# Ion tilt from a sloping collisionless sheath

Where the sheath over a flat wafer changes thickness from place to place, ions strike the wafer at an angle and etched trenches lean. The problems below derive that angle and apply it to a trench in silicon carbide.

**Conventions.** The wafer surface is the plane $z=0$, and $z$ points into the plasma. The sheath edge lies at $z=s(x)$, and a prime on $s$ or $J$ means $d/dx$. The potential $\phi$ is zero at the edge and $-V$ at the wafer, with $V>0$ steady and the same for all $x$. The symbol $J$ is the magnitude of the ion current density toward the wafer. A positive tilt means that the lateral ion velocity points toward $+x$.

**Premises.**

- The sheath contains no electrons, and its ions make no collisions.
- Ions have charge $e$ and mass $M$, and start at rest at the edge, where the electric field is zero.
- The thickness varies over a lateral length $\ell\gg s$. Terms of first order in $s/\ell$ are kept. Thus $s'$ is first order, while $s'^2$ and $s\,s''$ are second order and are dropped.

## Problem 1: The flat sheath

For constant $s$, find the potential, the current density and the motion of an ion.

**Solution.** Let $\zeta=s-z$ be the distance from the edge and $\Phi=-\phi$. Energy conservation gives the ion speed $v=\sqrt{2e\Phi/M}$, and the ion charge density is $J/v$. Poisson's equation becomes

$$\frac{d^2\Phi}{d\zeta^2}=\kappa\,\Phi^{-1/2},\qquad \kappa=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2e}} .$$

Multiply by $2\,d\Phi/d\zeta$ and integrate from the edge, where $\Phi$ and its slope vanish:

$$\left(\frac{d\Phi}{d\zeta}\right)^2=4\kappa\,\Phi^{1/2}.$$

Taking the positive root and integrating again gives $\tfrac43\Phi^{3/4}=2\kappa^{1/2}\zeta$. With $\Phi(s)=V$ this yields

$$\phi=-V\left(\frac{\zeta}{s}\right)^{4/3},\qquad J=\frac{4\varepsilon_0Vv_0}{9s^2},\qquad v_0=\sqrt{\frac{2e}{M}\,V} .$$

This is the Child law, and $v_0$ is the arrival speed. The ion moves according to $d\zeta/dt=v_0(\zeta/s)^{2/3}$. Starting at $\zeta=0$ when $t=0$, the accelerated solution is

$$\frac{\zeta}{s}=\tau^3,\qquad \tau=\frac tT,\qquad T=\frac{3s}{v_0}.$$

Its speed toward the wafer is $v_0\tau^2$, and it lands at $\tau=1$.

## Problem 2: The lateral field

Let $s$ depend slowly on $x$. Show that the Child profile with the local thickness satisfies Poisson's equation to first order, and find the lateral field met by a falling ion.

**Solution.** Take

$$\phi(x,z)=-V\,u^{4/3},\qquad u=1-\frac{z}{s(x)} .$$

This function meets the conditions $\phi=0$ and zero field on the sloping edge, and $\phi=-V$ on the wafer. The derivatives of $u$ are

$$\frac{\partial u}{\partial x}=\frac{(1-u)s'}{s},\qquad \frac{\partial^2u}{\partial x^2}=(1-u)\left(\frac{s''}{s}-\frac{2s'^2}{s^2}\right),\qquad \frac{\partial u}{\partial z}=-\frac1s .$$

The two terms of the Laplacian therefore have the ratio

$$\frac{\partial^2\phi/\partial x^2}{\partial^2\phi/\partial z^2}=(1-u)^2s'^2+3u(1-u)\left(s\,s''-2s'^2\right).$$

Every term on the right is second order, so the vertical balance of Problem 1 holds at each $x$ to first order. The current density is then $J(x)$, with the local $s(x)$ in the Child law.

The lateral field is

$$E_x=-\frac{\partial\phi}{\partial x}=\frac43\,\frac{V}{s}\,s'\,u^{1/3}(1-u).$$

On the ion's path $u=\tau^3$, so

$$E_x=\frac43\,\frac{V}{s}\,s'\,\tau(1-\tau^3).$$

For $s'>0$ the field points toward $+x$, the thicker side. It vanishes at the edge and at the wafer. The latter follows because the wafer is an equipotential plane.

## Problem 3: The arrival angle

Find the lateral velocity during the fall and the tilt at the wafer.

**Solution.** The ion starts at rest, so its lateral velocity is the accumulated impulse divided by $M$:

$$v_x(\tau)=\frac{eT}{M}\int_0^\tau E_x\,d\tau_1
=\frac{4e}{M}\,\frac{V}{v_0}\,s'\left(\frac{\tau^2}{2}-\frac{\tau^5}{5}\right).$$

Since $eV/M=v_0^2/2$,

$$v_x(\tau)=v_0s'\left(\tau^2-\frac25\tau^5\right).$$

Division by the downward speed $v_0\tau^2$ gives the local tilt

$$\frac{v_x}{|v_z|}=s'\left(1-\frac25\tau^3\right).$$

Just inside the edge the tilt is $s'$, which is the direction of the edge normal. The ion then turns toward the wafer normal, and at $\tau=1$ it arrives with

$$\boxed{\theta=\frac35\,\frac{ds}{dx}}$$

in radians, since $\tan\theta=\theta$ to first order. Mass, charge and voltage have cancelled: at a given slope, the arrival angle depends on none of them.

## Problem 4: Sideways drift and consistency

How far does the ion move sideways in the sheath? Do this drift and the lateral current disturb the result at first order?

**Solution.** Integrating the lateral velocity gives

$$\Delta x=T\int_0^1v_x\,d\tau=3s\,s'\left(\frac13-\frac1{15}\right)=\frac45\,s\,s'.$$

Three possible corrections follow.

1. **Thickness along the path.** Over the drift, $s$ changes by about $s'\Delta x=\tfrac45s\,s'^2$. The relative change is second order. The slope changes by about $s''\Delta x=\tfrac45s\,s's''$, which is third order.
2. **Vertical speed.** The lateral motion holds a fraction $v_x^2/v_0^2$ of the arrival energy, which is $\tfrac{9}{25}s'^2$ at the wafer and again second order.
3. **Current conservation.** The lateral current density is $Js'(1-\tfrac25\tau^3)$. At fixed $V$ the Child law gives $J'/J=-2s'/s$. The $x$-derivative of the lateral current, multiplied by the sheath height $s$, is therefore $J$ times second-order terms.

The factor $3/5$ is thus the complete first-order result under the stated premises.

## Problem 5: From flux gradient to leaning trench

The slope $s'$ can be expressed through the gradient of the ion current. Find the tilt in terms of $J'/J$, and then the displacement of the bottom of a trench of depth $H$.

**Solution.** At fixed $V$ and $M$ the Child law gives $s\propto J^{-1/2}$, hence

$$s'=-\frac s2\,\frac{J'}{J},\qquad \theta=-\frac{3s}{10}\,\frac{J'}{J}.$$

Ions tilt toward the side with the smaller current density.

Assume that the trench is free of electric field, that its axis follows the arriving ions, and that $s'$ is constant over its width. Its bottom is then displaced relative to its opening by

$$\boxed{\delta=H\tan\theta=\frac35\,H\,\frac{ds}{dx}}$$

toward the thicker sheath, where $H$ is measured along the wafer normal.

The voltage enters once the current gradient, rather than the slope, is prescribed. From the Child law, $s\propto V^{3/4}M^{-1/4}J^{-1/2}$. At fixed $J$, $J'/J$ and $M$, both $\theta$ and $\delta/H$ grow as $V^{3/4}$.

## Problem 6: A silicon carbide trench at high bias

A silicon carbide wafer is etched with singly charged argon ions of mass 40 amu. The ion current density at the trench is 20 A/m². Let $x$ point toward the wafer rim, and let the trench run perpendicular to $x$. In the model, the current density falls linearly toward the rim, with an assumed relative gradient $\gamma=-J'/J$ of 0.01 per mm at the trench. The trench depth is 10 µm.

1. Find the tilt and the bottom displacement for sheath voltages of 400 V and 800 V.
2. Check the slow-variation premise at the higher voltage.
3. Find the largest $\gamma$ that keeps the displacement within 20 nm at the higher voltage.

**Solution, part 1.** The calculation uses, in order,

$$s=\sqrt{\frac{4\varepsilon_0Vv_0}{9J}},\qquad s'=\frac{\gamma s}{2},\qquad \theta=\frac35s',\qquad \delta=H\theta .$$

| Quantity | 400 V | 800 V |
|---|---|---|
| sheath thickness $s$ (mm) | 1.86 | 3.13 |
| slope $s'$ | 0.00930 | 0.0156 |
| tilt $\theta$ (degrees) | 0.320 | 0.538 |
| bottom displacement $\delta$ (nm) | 55.8 | 93.8 |

The sheath thickens toward the rim, so the trench bottom is displaced toward the rim. Doubling the voltage multiplies the displacement by $2^{3/4}$, or 1.68, because the thicker sheath has a larger slope at the same $\gamma$.

Silicon carbide enters through the trench depth and the premise that the trench follows the ions. The displacements belong to this model, with its assumed current gradient.

**Solution, part 2.** For a linear fall of $J$, the relation $s\propto J^{-1/2}$ gives $s\,s''=3s'^2$. The ratio in Problem 2 reduces to

$$\frac{\partial^2\phi/\partial x^2}{\partial^2\phi/\partial z^2}=s'^2(1-u)(1+2u).$$

The product $(1-u)(1+2u)$ has its maximum $9/8$ at $u=1/4$. At 800 V the ratio is therefore at most 2.8 × 10⁻⁴, below one part in a thousand. The lateral term in Poisson's equation is small throughout the sheath.

**Solution, part 3.** Combining the relations of part 1 gives $\delta=\tfrac{3}{10}H\gamma s$. The condition $\delta\le\delta_{\max}$ becomes

$$\gamma\le\frac{10\,\delta_{\max}}{3Hs}.$$

At the trench, with $J$ and $V$ held at their stated values, the limit is 0.213 percent per mm. A deeper trench needs a proportionally smaller current gradient to keep the same bottom displacement.

The bottom displacements for three relative gradients $\gamma$ are compared with the limit $\delta_{\max}$ of 20 nm as the sheath voltage varies, for argon ions with $J$ fixed at 20 A/m² and $H$ at 10 µm. Each curve rises as $V^{3/4}$, and a smaller gradient meets the limit at a higher voltage. For $\gamma$ of 0.002 per mm the crossing lies at 871 V, whereas for 0.01 per mm it lies at 102 V.

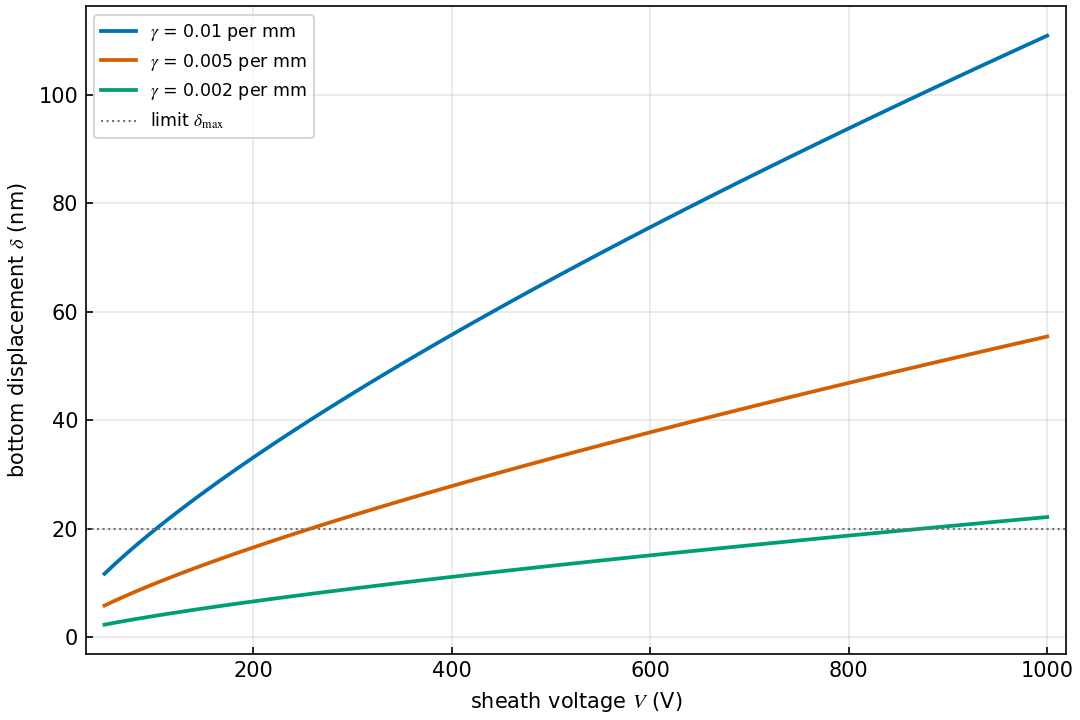

